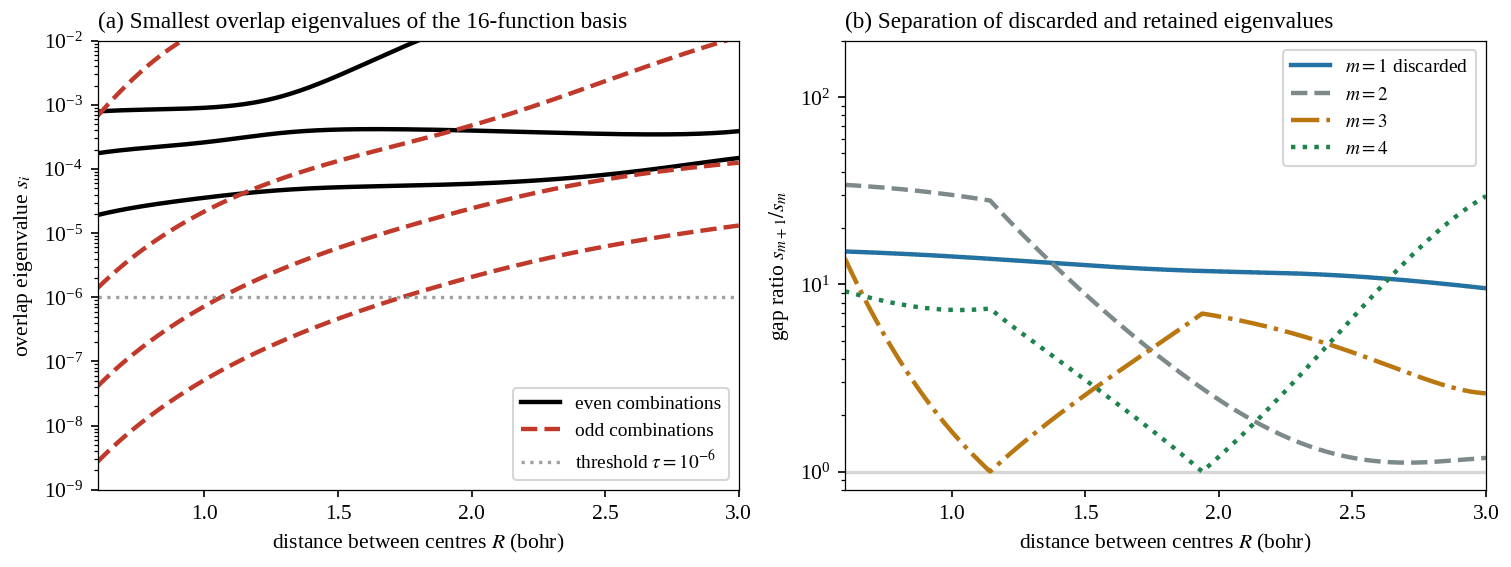

**Task.** A one-dimensional model electron moves in two unequal wells. Its basis has 16 Gaussian-type functions, eight per centre, with overlap eigenvalues $s_1\le s_2\le\dots$. You want a smooth ground-state energy curve from $R=0.6$ to $3.0$ bohr, discarding the $m$ lowest overlap eigenvectors at every $R$.

1. Panel (b) contains five corners and one rounded minimum close to 1. From shape alone, identify which of these six features mark a discarded function changing places with a retained one.
2. Choose the smallest $m$ from 1 to 4 that avoids such exchanges and keeps every retained eigenvalue above the dotted line in (a).

**Line of reasoning.** An exchange requires $s_m=s_{m+1}$. Sorting then folds the logarithm of their ratio at zero, leaving a sharp V whose tip touches 1. Only two features qualify, one on the orange curve and one on the green.

The other three corners stay well above 1. Each lies directly above a V tip: the same crossing, seen by a count whose boundary lies elsewhere. There, two functions change order within the retained group or within the discarded group, and the chosen space stays smooth.

The grey minimum is rounded and stops roughly 10% above 1. In (a), the matching red and black curves approach near $R=2.7$ bohr without crossing. So $m=2$ removes the same two odd branches throughout.

That rules out $m=3$ and $m=4$: with unequal wells, the ground state can couple to both parities, so an exchange generally makes its energy jump.

The left edge of (a) decides the rest. With $m=1$, the lowest retained eigenvalue is about $4\times10^{-8}$, some 25 times below the line. Move up one red curve to test the next count.

**Choice: $m=2$**, taken from a single sorted list. Overlap errors large enough to reverse the close pair, whose absolute gap is about $10^{-5}$, would already swamp the smallest retained eigenvalue at the left edge. If the range started at $1.1$ bohr, $m=1$ would suffice and retain a larger variational space.